A hydrogen atom in a strong magnetic field absorbs light near its ionization limit, and the spectrum shows broad, regular modulations. In the closed-orbit picture, an electron wave leaves the nucleus, is turned back by the field, and interferes with the wave still going out. If you compute the spectrum by propagating a wave packet in time, the run must outlast this first return, or the modulation it causes will be missing. How long must the run be for a given field and energy range?

The useful idea is **classical scaling**. The nuclear attraction and the magnetic confinement are comparable at a distance from the nucleus proportional to $\gamma^{-2/3}$, where $\gamma$ is the field $B$ in atomic units. The Coulomb energy at that distance is proportional to $\gamma^{2/3}$. Measure the electron's energy $E$ in this unit and its return time $T$ in cyclotron periods, and the field drops out of the equation of motion. In laboratory units,

$$\text{energy unit}\approx 57.6\,B^{2/3}\ \text{cm}^{-1},\qquad T_c\approx\frac{35.7}{B}\ \text{ps}\qquad (B\text{ in tesla}),$$

where $T_c$ is the cyclotron period. The figure applies this to classical orbits in the plane through the nucleus perpendicular to the field, with angular momentum $m=0$ along the field.

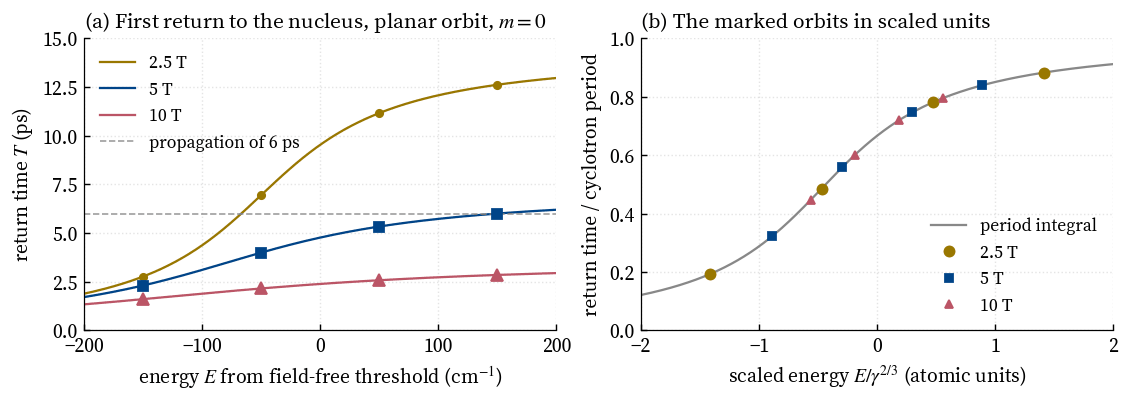

Take the two outermost markers on the right of panel (a), for 5 T and 2.5 T at the same energy. Halving the field multiplies the return time by about 2.1. At the left-hand markers, the same change multiplies it by only about 1.2. Panel (b) shows why. Halving the field always doubles $T_c$, but it also moves an orbit away from zero on the scaled axis. Above threshold the orbit moves right and climbs the grey curve; below threshold it moves left and descends. Only at $E=0$ does it stay put, so that the return time exactly doubles.

Now choose a run length. Suppose the spectrum is to extend to $+100\ \text{cm}^{-1}$ at 4 T, a field not drawn in panel (a). The energy unit is $57.6\times4^{2/3}\approx145\ \text{cm}^{-1}$, so the scaled energy is $100/145\approx0.69$. Read the height of the grey curve there and multiply by $T_c\approx8.9$ ps. The product is a little over 7 ps. A 6 ps run would miss the return at the top of the range; 8 ps contains it, with some room for the packet's duration. Because the curve rises throughout the range drawn, the highest energy of interest sets the requirement.

The choice can also run the other way. Suppose 6 ps is all the computer time allows. At 2.5 T, follow the olive curve to the dashed line: the crossing marks the upper end of the usable spectrum, and it lies below threshold. At 5 T, the last blue marker sits practically on the line, so the window should end at a lower energy to leave a margin.

If the energy range is not yet settled, there is a safe choice. Without the nucleus, an $m=0$ orbit starting at the centre would return after exactly one cyclotron period, whatever its energy. The nuclear attraction shortens that time, so the grey curve approaches 1 from below. A run of one cyclotron period therefore covers the first planar return at every energy, and a 6 ps run does so for fields above about $35.7/6\approx6$ T. Far below threshold this is wasteful: compare the height of the curve at a scaled energy of $-1$ with the full period you would be paying for.

These times suit a calculation meant to show the modulation due to the first planar return. Later returns, and finer structure in the spectrum, need longer runs. The atom must be at rest or moving along the field, since motion across it adds an electric field that disturbs the orbit. The light must also send a wave into the plane: starting from an $s$ state, polarization along the field gives a final state with a node there, and the planar return then has no amplitude at leading order.